# Solution key: scaling and the five-sixths rule in the self-consistent quantum limit

**System.** An undoped InGaAs channel fills $z>0$ behind a gate oxide. It is modelled by one parabolic, spin-degenerate valley of mass $m$ and permittivity $\varepsilon$. The temperature is zero, the oxide is an impenetrable wall, and the electrons interact through the Hartree potential. All $N$ electrons per area occupy the lowest subband, with normalised real envelope $u(z)$. The field deep in the channel is zero.

**Conventions.** Electron energies are measured from the conduction-band edge at $z=0$ on the channel side, and $q>0$. Write

$$K=\frac{\hbar^2}{2m},\qquad G=\frac{q^2}{\varepsilon},\qquad a^*=\frac{4\pi\varepsilon\hbar^2}{mq^2}.$$

## Question 1. Find the Hartree energy and the scaling laws

Let $S(z)=\int_z^\infty u^2\,dz'$ be the probability that an electron lies deeper than $z$. Gauss's law, with zero field at large depth, gives

$$V'(z)=GN\,S(z),\qquad V(0)=0 .$$

Integration gives $V(z)=GN\int_0^\infty \min(z,z')\,u^2(z')\,dz'$. A second average over $u^2(z)$ gives

$$\langle V\rangle=GN L,\qquad L=\iint \min(z,z')\,u^2(z)u^2(z')\,dz\,dz'=\int_0^\infty S^2\,dz .$$

Thus $L$ is the mean of the smaller of two independently drawn electron depths. The mean depth itself is $\bar z=\int_0^\infty S\,dz$, and it sets the height of the potential far from the interface, $V(\infty)=GN\bar z$.

The subband equation is $-Ku''+Vu=E_1u$. Its parameters are $K$, an energy times a length squared, and $GN$, an energy per length. They form one length and one energy:

$$\ell=\left(\frac{K}{GN}\right)^{1/3},\qquad \frac{K}{\ell^2}=GN\ell .$$

In the variable $z/\ell$ the coupled equations contain no parameter. Hence $L=\lambda\ell$ with a pure number $\lambda$, and

$$L\propto m^{-1/3}\varepsilon^{1/3}N^{-1/3},\qquad E_1\propto m^{-1/3}\varepsilon^{-2/3}N^{2/3}.$$

**Answer.** $\langle V\rangle=q^2NL/\varepsilon$ and $E_1\propto N^{2/3}$.

## Question 2. Prove the five-sixths rule

The energy per electron counts each pair once:

$$U[u]=\langle T\rangle+\tfrac12\langle V\rangle .$$

The kernel $\min(z,z')$ is symmetric, so varying $U$ at fixed norm restores the full potential $V$ and reproduces the subband equation. The solution therefore makes $U$ stationary.

Stretch it by a factor $s$, $u_s(z)=s^{-1/2}u(z/s)$. Then

$$U(s)=\frac{\langle T\rangle}{s^2}+\frac{s}{2}\langle V\rangle .$$

Stationarity at $s=1$ requires $-2\langle T\rangle+\frac12\langle V\rangle=0$, so

$$\langle T\rangle=\tfrac14\langle V\rangle,\qquad E_1=\langle T\rangle+\langle V\rangle=\tfrac54\,GNL .$$

Since $E_1\propto N^{2/3}$, its derivative is $\frac23E_1/N$:

$$\boxed{\frac{dE_1}{dN}=\frac23\cdot\frac54\,GL=\frac56\,\frac{q^2L}{\varepsilon}}$$

**Second route.** Because $U$ is stationary, its density derivative comes from the explicit factor $N$ alone: $dU/dN=GL/2$. With $E_1=U+GNL/2$,

$$\frac{dE_1}{dN}=G\left(L+\frac N2\frac{dL}{dN}\right)=GL\left(1+\frac12\frac{d\ln L}{d\ln N}\right).\tag{A}$$

The exponent $-1/3$ of $L$ gives $1-\frac16=\frac56$. The missing sixth is the contraction of the charge as its own field grows. A charge distribution of fixed shape and width would give the factor 1.

## Question 3. Evaluate the pure numbers with a trial envelope

Take $u=\sqrt{\beta^3/2}\;z\,e^{-\beta z/2}$. With $y=\beta z$, direct integration gives

$$S=e^{-y}\left(1+y+\tfrac12y^2\right),\quad \langle T\rangle=\tfrac14K\beta^2,\quad \bar z=\frac3\beta,\quad L=\frac{33}{16\beta}.$$

Minimising $U=\frac14K\beta^2+\frac{33}{32}GN/\beta$ gives

$$\beta^3=\frac{33}{16}\,\frac{GN}{K},\qquad \lambda=\left(\frac{33}{16}\right)^{2/3},\qquad \frac{L}{\bar z}=\frac{11}{16}.$$

The value of $\lambda$ is 1.62. This family is closed under stretching, so the trial energies, taken as expectation values, obey both $\langle T\rangle=\frac14\langle V\rangle$ and the five-sixths rule. The numbers that follow belong to this trial envelope unless another envelope is named.

**Answer.** $L=(33/16)^{2/3}\ell$ and $E_1=\frac54GNL=\frac{55}{64}V(\infty)$.

## Question 4. Up to which density is one subband the ground state?

Measure energies in $K\beta^2$. The potential of the trial charge is

$$v(y)=\frac{16}{33}\left[3-e^{-y}\left(3+2y+\tfrac12y^2\right)\right],\qquad v(\infty)=\frac{16}{11},$$

while $E_1$ becomes $5/4$. The gap to the continuum is $\frac{16}{11}-\frac54=\frac9{44}$, which is $\frac9{64}V(\infty)$.

To look for a second bound level, cut the half-line at $y=12$ and impose zero slope on both sides of the cut. This removes the requirement of continuity and cannot raise any level in the variational ordering. The outer piece has no level below $v(12)$, which lies 2.9 × 10⁻⁴ below $v(\infty)$. For the inner piece, a difference matrix on 120 points gives the two lowest levels 1.237 and 1.483. The second exceeds $16/11$. Within this numerical calculation the trial potential has one level below $v(12)$.

The two-dimensional density of states is $m/(\pi\hbar^2)$, so the Fermi level lies $\pi\hbar^2N/m=GNa^*/4$ above $E_1$. It reaches the continuum when

$$\frac{a^*}{4}=\frac{9}{64}\bar z,\qquad\text{so}\qquad \bar z=\frac{16}{9}a^*,\quad L=\frac{11}{9}a^* .$$

Since $\ell^3=a^*/(8\pi N)$, this happens at

$$N_c=\frac{1}{8\pi a^{*2}}\left(\frac{33}{16}\right)^2\left(\frac{9}{11}\right)^3 .$$

Below $N_c$ the Fermi level lies under the continuum edge. Above it, the single-subband equations still have the same scaling solution, but single occupation is then a constraint: moving an electron from the Fermi level to the continuum edge would lower the energy.

**Answer.** The crossover is set by the one dimensionless group $Na^{*2}$, with $N_ca^{*2}$ equal to 0.0927.

## Question 5. Derive the limits in density, mass and permittivity

The chemical potential is $\mu=E_1+GNa^*/4$. Let $C_s$ be the channel capacitance per area, defined by $1/C_s=q^{-2}d\mu/dN$. Then

$$\frac1{C_s}=\frac1\varepsilon\left(\frac56L+\frac{a^*}{4}\right).$$

The first term comes from the charge depth and the second from the density of states. Their ratio is

$$\mathcal R=\frac{10}{3}\frac{L}{a^*}\propto m^{2/3}\varepsilon^{-2/3}N^{-1/3}.$$

Factoring out the larger term and expanding gives both regimes:

| Regime | Parameter direction | Capacitance with leading correction |
|---|---|---|
| $\mathcal R\gg1$ | small $N$, large $m$, small $\varepsilon$ | $C_s\simeq\dfrac{6\varepsilon}{5L}\left(1-\dfrac1{\mathcal R}\right)$ |
| $\mathcal R\ll1$ | large $N$, small $m$, large $\varepsilon$ | $C_s\simeq\dfrac{4\varepsilon}{a^*}\left(1-\mathcal R\right)$ |

The leading capacitance in the first row grows as $m^{1/3}\varepsilon^{2/3}N^{1/3}$. In the second row it is $q^2m/(\pi\hbar^2)$, independent of $N$ and $\varepsilon$.

The terms cross at $\mathcal R=1$, or $L=\frac3{10}a^*$. At $N_c$, however, $\mathcal R=\frac{10}{3}\cdot\frac{11}{9}=\frac{110}{27}$. Because $\mathcal R$ falls with density, every density below $N_c$ has $\mathcal R>\frac{110}{27}$. The crossing therefore lies at $(110/27)^3N_c$, in the range where single occupation is imposed.

**Answer.** Throughout the unconstrained single-subband range, the depth term exceeds the density-of-states term by more than the factor $110/27$.

## Question 6. Restore a depletion field and find both limits

Let a fixed depletion charge of areal number density $N_d$ add the potential $fz$, with $f=GN_d$. It is treated as uniform over the electron layer. The energy per electron gains $f\bar z$.

**Weak field, $N_d\ll N$.** Stationarity gives $U=U_0+f\bar z_0+O(f^2)$, where the subscript 0 marks zero depletion field. At fixed $f$, $E_1=d(NU)/dN$. Since $N\bar z_0\propto N^{2/3}$,

$$E_1\simeq E_{1,0}+\frac23f\bar z_0,\qquad \frac{dE_1}{dN}\simeq G\left(\frac56L_0-\frac29\frac{N_d}{N}\bar z_0\right).$$

The shift of $E_1$ is positive, but the shift of its slope is negative because $\bar z_0$ falls with density.

**Strong field, $N_d\gg N$.** The envelope tends to the Airy state of a triangular well, with length $\ell_f=(K/f)^{1/3}$. Let $a_1<0$ be the first zero of $\mathrm{Ai}$. The identity $\int_x^\infty \mathrm{Ai}^2\,dx'=\mathrm{Ai}'(x)^2-x\,\mathrm{Ai}(x)^2$ gives

$$S=\frac{\mathrm{Ai}'(x)^2-x\,\mathrm{Ai}(x)^2}{\mathrm{Ai}'(a_1)^2},\qquad x=a_1+\frac z{\ell_f}.$$

First-order perturbation theory in the electron charge then yields

$$E_1\simeq|a_1|\,f\ell_f+GNL_A,\qquad \frac{dE_1}{dN}\to GL_A,\qquad L_A=\ell_f\int_{a_1}^{\infty}S^2\,dx .$$

Here $|a_1|$ is 2.338 and $L_A/\ell_f$ is 1.169. The factor is 1, as equation (A) requires for a width fixed by the external field.

**Between the limits.** For the trial envelope, $\beta^3=(\frac{33}{16}GN+6f)/K$. Inserting $L=33/(16\beta)$ in (A), which also holds at fixed $f$, gives

$$\frac{dE_1}{dN}=GL\left[1-\frac16\,\frac{1}{1+\frac{32}{11}N_d/N}\right].$$

For $N_d\gg N$ the bracket becomes $1-\frac{11}{192}N/N_d$ to leading order in $N/N_d$. It is halfway between $\frac56$ and 1 when $N_d=\frac{11}{32}N$.

The passage between the weak-field and strong-field limits is plotted as the bracket, the factor multiplying $GL$, against $N_d/N$ for the trial envelope; it depends on no other parameter. The factor leaves the five-sixths value smoothly and approaches 1, with most of the rise within a decade on either side of the midpoint.

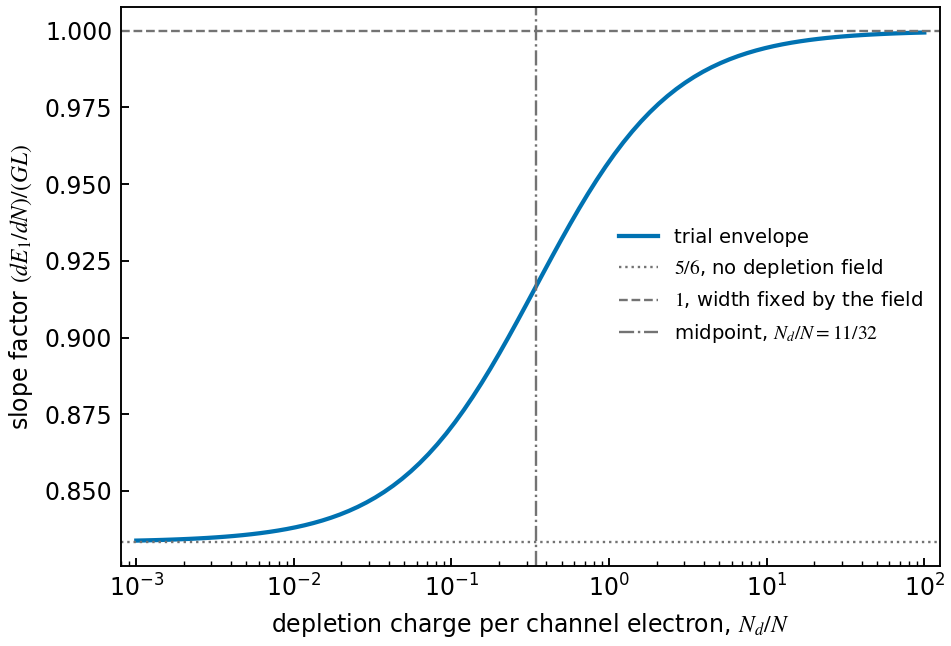

**Answer.** The factor multiplying $GL$ rises from $\frac56$ to 1, with its midpoint at $N_d/N=\frac{11}{32}$.

## Question 7. Add the oxide

Return to $N_d=0$. An oxide of thickness $t$ and permittivity $\varepsilon_{ox}$, without fixed charge, drops the voltage $qNt/\varepsilon_{ox}$. With $C=q\,dN/dV_G$,

$$\frac1C=\frac{t+t_s}{\varepsilon_{ox}},\qquad t_s=\frac{\varepsilon_{ox}}{\varepsilon}\left(\frac56L+\frac{a^*}{4}\right).$$

The limits in thickness are

$$C\simeq\frac{\varepsilon_{ox}}{t_s}\left(1-\frac t{t_s}\right)\ (t\ll t_s),\qquad C\simeq\frac{\varepsilon_{ox}}{t}\left(1-\frac{t_s}{t}\right)\ (t\gg t_s).$$

The crossover is $t=t_s$.

For the limits in density, collect the density-independent lengths in $d_0=a^*/4+\varepsilon t/\varepsilon_{ox}$. Then $C=\varepsilon/(d_0+\frac56L)$, and

$$C\simeq\frac{6\varepsilon}{5L}\left(1-\frac{6d_0}{5L}\right)\ (N\to0),\qquad C\simeq\frac{\varepsilon}{d_0}\left(1-\frac{5L}{6d_0}\right)\ (N\to\infty).$$

The second limit again imposes single occupation. The crossover is $L=\frac65d_0$, which gives $N_\times=(5\lambda/6d_0)^3K/G$.

**Answer.** The channel adds the equivalent oxide thickness $t_s$, which decreases with density towards $\varepsilon_{ox}a^*/(4\varepsilon)$.

## Question 8. Insert numbers for the InGaAs channel model

The assumed channel parameters are $m/m_e$ = 0.04 and relative permittivity 14. The assumed relative permittivity of the oxide is 20, and its given thickness is 5 nm. The results are those of this model.

The scaled Bohr radius $a^*$ is 18.5 nm, and the occupation limit $N_c$ is 2.70 × 10¹⁰ cm⁻². Three densities below it give:

| Quantity | Case 1 | Case 2 | Case 3 |
|---|---:|---:|---:|
| $N$ (cm⁻²) | 5 × 10⁹ | 10¹⁰ | 2 × 10¹⁰ |
| $L$ (nm) | 39.7 | 31.5 | 25.0 |
| $\bar z$ (nm) | 57.8 | 45.9 | 36.4 |
| $E_1$ (meV) | 3.21 | 5.09 | 8.09 |
| Fermi energy above $E_1$ (meV) | 0.299 | 0.598 | 1.20 |
| $V(\infty)$ (meV) | 3.73 | 5.93 | 9.41 |
| $\mathcal R$ | 7.15 | 5.67 | 4.50 |
| $t_s$ (nm) | 53.9 | 44.2 | 36.4 |

From case 1 to case 3 the density rises fourfold, so $L$ falls by $4^{1/3}$ and $E_1$ rises by $4^{2/3}$.

For case 2:

- The slope $dE_1/dN$ is 34.0 eV nm².
- The total equivalent oxide thickness $t+t_s$ is 49.2 nm, and the thickness crossover is at 44.2 nm.
- The depletion crossover, $N_d=\frac{11}{32}N$, is at 3.44 × 10⁹ cm⁻².
- With the other parameters fixed, $\mathcal R=1$ would require a mass ratio of 0.00296 or a relative channel permittivity of 189. Both points lie in the range of imposed single occupation.

For the given oxide thickness, the density crossover $N_\times$ is 3.38 × 10¹¹ cm⁻². It lies above $N_c$. The charge-depth term therefore exceeds the oxide and density-of-states terms together at every density below $N_c$ in this model.

**Final answer.** For one subband at zero temperature without a depletion field,

$$E_1=\frac54\frac{q^2NL}{\varepsilon}\propto N^{2/3},\qquad \frac{dE_1}{dN}=\frac56\frac{q^2L}{\varepsilon},\qquad \langle T\rangle=\frac14\langle V\rangle .$$